# 1/f noise in a graphene photoconductor from a distribution of trapping times

A graphene channel on SiO₂ carries a current $I$ at a fixed voltage $V$. Electrons tunnel between the channel and traps in the oxide, so the number $N$ of carriers in the channel fluctuates. This tutorial derives the spectrum of that fluctuation, the resulting current noise, the frequency at which it equals Johnson noise, and the smallest light-induced change of carrier number that the channel can resolve.

## 1. Premises and conventions

**Channel.** The channel has length $L$, width $W$ and area $A=WL$. It conducts by electrons alone, with uniform sheet density $n$, so that $N=nA$. The mobility $\mu$ is constant, and contact resistance is set to zero.

**Traps.** Each trap holds zero or one electron, and traps act independently. Their density per volume and energy, $D_t$, is uniform in energy and in depth $x$ from the interface, $0\le x\le d$. There are enough traps for sums over them to be replaced by integrals.

**Exchange.** The channel is a reservoir at temperature $T$ with Fermi level $E_F$. An electron captured by a trap removes one carrier from the channel, and its release returns one. The charge on the gate stays fixed during the exchange.

**Small fluctuations.** The deviations satisfy $|\delta N|\ll N$, so the current is expanded to first order in them.

**Spectra.** All spectral densities are one-sided, with $f>0$ and $\omega=2\pi f$. For a stationary fluctuation with autocovariance $C(t)$, the Wiener–Khinchin theorem gives

$$S(f)=4\int_0^\infty C(t)\cos(\omega t)\,dt,\qquad \int_0^\infty S(f)\,df=C(0).$$

The symbol $\ln$ denotes the natural logarithm, $k$ the Boltzmann constant and $q$ the elementary charge.

## 2. One trap gives a Lorentzian

Let $s(t)$ be 1 when the trap is full and 0 when it is empty. An empty trap captures an electron at rate $c$, and a full trap emits it at rate $e$. The probability $P(t)$ that the trap is full obeys

$$\frac{dP}{dt}=c(1-P)-eP=-(c+e)P+c.$$

The stationary value and the relaxation time are

$$p=\frac{c}{c+e},\qquad \tau=\frac{1}{c+e}.$$

A trap that is full at $t=0$ is therefore full at a later time $t$ with probability

$$P(t)=p+(1-p)e^{-t/\tau}.$$

The product $s(0)s(t)$ is 1 when the trap is full at both times and 0 otherwise. Its mean is the probability $p$ of being full at the start, multiplied by $P(t)$. Subtracting the squared mean gives the autocovariance:

$$C_1(t)=p\left[p+(1-p)e^{-t/\tau}\right]-p^2=p(1-p)e^{-t/\tau}.$$

Since $\int_0^\infty e^{-t/\tau}\cos(\omega t)\,dt=\tau/(1+\omega^2\tau^2)$, the spectrum of one trap is

$$S_1(f)=p(1-p)\,\frac{4\tau}{1+\omega^2\tau^2}.$$

Its integral over all positive frequencies is $p(1-p)$, the variance of $s$. The relaxation time thus sets how the noise power is spread over frequency, and the occupancy sets the total power.

## 3. The variance contributed by all traps

Detailed balance with the channel requires $c/e=\exp[-(E-E_F)/kT]$ for a trap of energy $E$. The occupancy is then the Fermi function

$$p(E)=\frac{1}{1+\exp[(E-E_F)/kT]}.$$

Differentiation gives $p(1-p)=-kT\,dp/dE$. With trap energies extending far above and far below $E_F$, the integral over energy becomes

$$\int_{-\infty}^{\infty}p(1-p)\,dE=kT\,[p(-\infty)-p(\infty)]=kT.$$

A layer of thickness $dx$ contains $D_tA\,dx\,dE$ traps in the energy interval $dE$. Because the traps are independent, their variances add. The layer contributes $kT D_tA\,dx$, and the complete set gives

$$\operatorname{var}N=kT D_t A d.$$

The sign of $\delta N$ is opposite to that of the change in trap occupancy, but the sign disappears from the variance and from the spectrum.

## 4. Tunnelling gives equal weight to equal intervals of $\ln\tau$

For a uniform tunnel barrier, take the electron wavefunction to decay into the oxide as $e^{-\kappa x}$. The tunnelling rate is taken proportional to its square, $e^{-2\kappa x}$. With $\lambda=1/(2\kappa)$, and with a prefactor $\tau_0$ taken independent of trap energy, the relaxation time is

$$\tau(x)=\tau_0e^{x/\lambda}.$$

The shortest and longest times are $\tau_1=\tau_0$ and $\tau_2=\tau_0e^{d/\lambda}$. Define

$$\Lambda=\ln\frac{\tau_2}{\tau_1}=\frac{d}{\lambda}.$$

Every layer of equal thickness contributes the same variance. The fraction of the variance that belongs to $dx$ is therefore $dx/d$. From $dx=\lambda\,d\tau/\tau$ it follows that

$$\frac{dx}{d}=\frac{\lambda}{d}\frac{d\tau}{\tau}=\frac{d\tau}{\tau\,\Lambda}=g(\tau)\,d\tau,\qquad g(\tau)=\frac{1}{\tau\ln(\tau_2/\tau_1)}.$$

This weight integrates to 1 between $\tau_1$ and $\tau_2$. A uniform distribution in depth has become a uniform distribution in the logarithm of the relaxation time.

## 5. Summing the Lorentzians

Independent fluctuations have additive spectra. The spectrum of the carrier number is therefore

$$S_N(f)=\operatorname{var}N\int_{\tau_1}^{\tau_2}\frac{4\tau}{1+\omega^2\tau^2}\,\frac{d\tau}{\tau\Lambda}.$$

The factor $\tau$ in the numerator cancels the one in the weight. The substitution $y=\omega\tau$ then gives

$$S_N(f)=\frac{4\operatorname{var}N}{\omega\Lambda}\int_{\omega\tau_1}^{\omega\tau_2}\frac{dy}{1+y^2}
=\frac{4\operatorname{var}N}{\omega\Lambda}\left[\arctan(\omega\tau_2)-\arctan(\omega\tau_1)\right].$$

For $1/\tau_2\ll\omega\ll1/\tau_1$, the first arctangent tends to $\pi/2$ and the second to zero. With $\omega=2\pi f$,

$$\frac{4}{2\pi f}\cdot\frac{\pi}{2}=\frac{1}{f},$$

and the spectrum becomes

$$\boxed{S_N(f)=\frac{\operatorname{var}N}{f\ln(\tau_2/\tau_1)}}\qquad \frac1{\tau_2}\ll\omega\ll\frac1{\tau_1}.$$

### How closely the law holds inside the window

Write the full spectrum as the boxed expression multiplied by

$$G=\frac{2}{\pi}\left[\arctan(\omega\tau_2)-\arctan(\omega\tau_1)\right].$$

For positive $y$, $\arctan y=\pi/2-\arctan(1/y)$ and $\arctan y\le y$. These relations give

$$1-\frac{2}{\pi}\left(\omega\tau_1+\frac{1}{\omega\tau_2}\right)\le G\le1.$$

The two small terms that define the window thus also bound the relative error of the $1/f$ law.

### What happens outside the window

For $\omega\ll1/\tau_2$, each arctangent may be replaced by its argument, and the spectrum levels off:

$$S_N\to\frac{4\operatorname{var}N\,(\tau_2-\tau_1)}{\Lambda}.$$

For $\omega\gg1/\tau_1$, each Lorentzian tends to $4/(\omega^2\tau)$, and the weighted integral gives

$$S_N\to\frac{4\operatorname{var}N}{\omega^2\Lambda}\left(\frac1{\tau_1}-\frac1{\tau_2}\right).$$

The spectrum thus changes from a plateau to $1/f$ and then to $1/f^2$. Its total integral is finite and equals $\operatorname{var}N$, since each Lorentzian integrates to the variance it carries.

### Which depth produces the noise at a given frequency

With $z=\ln(\omega\tau)$, the integral over relaxation times can be written as

$$\int\frac{4\tau}{1+\omega^2\tau^2}\frac{d\tau}{\tau}=\frac{2}{\omega}\int\frac{dz}{\cosh z}.$$

The integrand is largest at $z=0$, where $\tau=1/\omega$. The corresponding depth is

$$x_\omega=\lambda\ln\frac{1}{\omega\tau_0}.$$

Over all $z$ the integral of $1/\cosh z$ is $\pi$, and between $-z_0$ and $z_0$ it is $2\arctan(\sinh z_0)$. Half of the total is reached when $\sinh z_0=1$. Deep inside the window, half of the noise at $\omega$ therefore comes from traps within $\lambda\operatorname{arsinh}1$ of the depth $x_\omega$. Lower frequencies probe deeper traps, and the depth grows with the logarithm of the period.

## 6. From carrier number to current

The sheet conductivity is $\sigma=q\mu n$. For the uniform channel this gives

$$\frac1R=\sigma\frac{W}{L}=\frac{q\mu N}{L^2},\qquad I=\frac{V}{R}=\frac{q\mu N V}{L^2}.$$

A captured electron changes the conductivity locally, so the effect of its position must be checked. At fixed terminal voltage, the potential in a resistive sheet minimises the dissipated power $\int\sigma|\nabla\phi|^2dA$. A first-order change of the potential therefore alters the power at second order only. To first order, the unperturbed field $V/L$ may be used:

$$V^2\,\delta\!\left(\frac1R\right)=\frac{V^2}{L^2}\int\delta\sigma\,dA=\frac{V^2}{L^2}\,q\mu\,\delta N.$$

The position of the trap has dropped out. Dividing by $V^2/R=q\mu NV^2/L^2$ gives

$$\frac{\delta I}{I}=\frac{\delta N}{N},\qquad \frac{S_I}{I^2}=\frac{S_N}{N^2}.$$

Inserting the boxed spectrum yields the Hooge form

$$\boxed{S_I(f)=\frac{\alpha_H I^2}{Nf}},\qquad \alpha_H=\frac{\operatorname{var}N}{N\ln(\tau_2/\tau_1)}.$$

With $\operatorname{var}N=kTD_tAd$, $\Lambda=d/\lambda$ and $N=nA$, the parameter becomes

$$\alpha_H=\frac{kTD_t\lambda}{n}.$$

The depth $d$ of the trap layer has cancelled. A thicker layer increases the variance and the logarithm $\Lambda=\ln(\tau_2/\tau_1)$ in the same proportion, which leaves the density inside the window unchanged.

In this model $\alpha_H$ varies as $1/n$. The relative current noise is

$$\frac{S_I}{I^2}=\frac{kTD_t\lambda}{A n^2 f}.$$

At fixed trap density and temperature, it falls inversely with the channel area and with the square of the carrier density.

## 7. The corner against Johnson noise

The carriers are taken to remain at temperature $T$ under bias, so that the channel has the Johnson current noise $4kT/R$. This noise is taken to be uncorrelated with the trapping noise. The total spectrum is then

$$S_{\rm tot}(f)=\frac{\alpha_H I^2}{Nf}+\frac{4kT}{R}.$$

The corner frequency $f_c$ is defined by equality of the two terms:

$$\frac{\alpha_HI^2}{Nf_c}=\frac{4kT}{R}
\quad\Longrightarrow\quad
\boxed{f_c=\frac{\alpha_HI^2R}{4kTN}}.$$

This use of the $1/f$ law requires $2\pi f_c$ to lie inside the window. The total spectrum then has the compact form

$$S_{\rm tot}(f)=\frac{4kT}{R}\left(1+\frac{f_c}{f}\right).$$

To expose the design variables, use $I^2R=V^2/R=q\mu NV^2/L^2$. The carrier number cancels:

$$f_c=\frac{\alpha_H q\mu V^2}{4kTL^2}.$$

Inserting $\alpha_H=kTD_t\lambda/n$ also cancels the explicit temperature:

$$f_c=\frac{q\mu D_t\lambda V^2}{4nL^2}.$$

At fixed material parameters, doubling the voltage raises the corner by a factor of 4. Doubling the length at fixed voltage lowers it by the same factor. The width does not enter, because it changes both noise densities in the same proportion.

## 8. Consequence for detecting modulated light

Let light modulated at frequency $f$ change the carrier number with root-mean-square amplitude $\Delta N$, while mobility and trap occupancies stay unaffected. The relation of Section 6 gives a signal current of root-mean-square value $I\Delta N/N$. The receiver passes a band of width $B\ll f$ centred on $f$, and its own noise is set to zero. Trapping noise and Johnson noise are the two noise sources retained.

The signal power equals the noise power when

$$\left(\frac{I\Delta N}{N}\right)^2=S_{\rm tot}(f)B.$$

By the definition of the corner, $4kT/R=\alpha_HI^2/(Nf_c)$. Substitution gives

$$\Delta N_{\min}=\sqrt{\frac{\alpha_HNB}{f}\left(1+\frac{f}{f_c}\right)}.$$

A higher voltage raises $f_c$ and so reduces the Johnson contribution. It leaves the trapping contribution unchanged, since signal amplitude and trapping-noise amplitude are both proportional to $I$. As the bias term $f/f_c$ tends to zero within the premises, the result approaches

$$\Delta N_{\min}\to\sqrt{\frac{\alpha_HNB}{f}}=\sqrt{\frac{kTD_t\lambda A B}{f}}.$$

Below the corner, a higher modulation frequency therefore improves the resolution, while additional bias can remove no more than the Johnson part.

## 9. Numerical illustration: a graphene channel on SiO₂

Consider a model channel with $L=$ 10 µm and $W=$ 10 µm at $T=$ 300 K and $V=$ 50 mV. The assumed electron density is 2 × 10¹² cm⁻², and the assumed mobility is 2000 cm² V⁻¹ s⁻¹. The oxide model has these assumed parameters:

- trap density $D_t=$ 10¹⁹ cm⁻³ eV⁻¹
- tunnelling length $\lambda=$ 0.1 nm
- shortest relaxation time $\tau_0=$ 10⁻¹⁰ s
- depth of the trap layer $d=$ 3 nm

**Step 1: current and resistance.** The channel contains $N=nA=$ 2.00 × 10⁶ electrons. Its resistance is $R=L^2/(q\mu N)=$ 1560 Ω, and the current is $I=V/R=$ 32.0 µA.

**Step 2: trapping times.** The logarithm is $\Lambda=d/\lambda=$ 30.0, which gives a longest time $\tau_2=$ 1070 s. The variance is $kTD_tAd=$ 7.76 × 10⁴. Its square root is 278, a fraction 1.39 × 10⁻⁴ of $N$, in accord with the small-fluctuation premise.

**Step 3: Hooge parameter.** The model gives

$\alpha_H=kTD_t\lambda/n=$ 0.00129.

**Step 4: corner.** The Johnson noise is $4kT/R=$ 1.06 × 10⁻²³ A²/Hz. Equating it with the trapping noise gives

$f_c=\alpha_HI^2R/(4kTN)=$ 62.5 kHz.

**Step 5: modulated light.** Let the light be modulated at $f=$ 1000 Hz and detected in a band $B=$ 1 Hz. Trapping noise then exceeds Johnson noise in power by a factor $f_c/f=$ 62.5. The smallest resolved root-mean-square change of carrier number is

$\Delta N_{\min}=$ 1.62 electrons.

With the Johnson term removed, the value would be 1.61 electrons. If the modulation frequency is instead set to $f_c$, the two noise terms are equal and $\Delta N_{\min}$ becomes 0.288 electrons.

How far can a higher bias improve the resolution at a given modulation frequency? The plot shows $\Delta N_{\min}$ against $f$ for $V=$ 10 mV and 50 mV, with $B=$ 1 Hz and the other channel and oxide parameters as above, together with the limit set by trapping noise alone. At the lowest frequencies both curves lie close to this limit and extra bias gains little, whereas far above its corner each curve levels off, at a lower value for the higher bias.

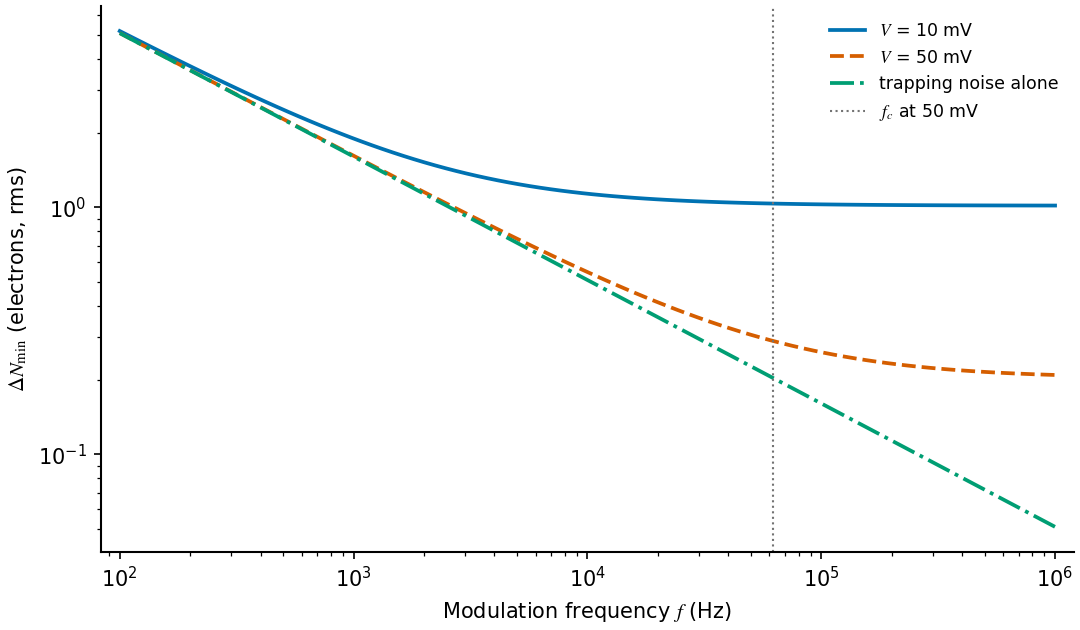

**Step 6: check of the window.** For every frequency from $f$ to $f_c$, the bound of Section 5 limits the relative error of the $1/f$ law to at most 2.51 × 10⁻⁵. The traps that dominate at the modulation frequency lie at $x_\omega=$ 1.43 nm, and those that dominate at the corner lie at 1.01 nm. Both depths are inside the assumed trap layer, so the model parameters are consistent with the law used to compute the corner.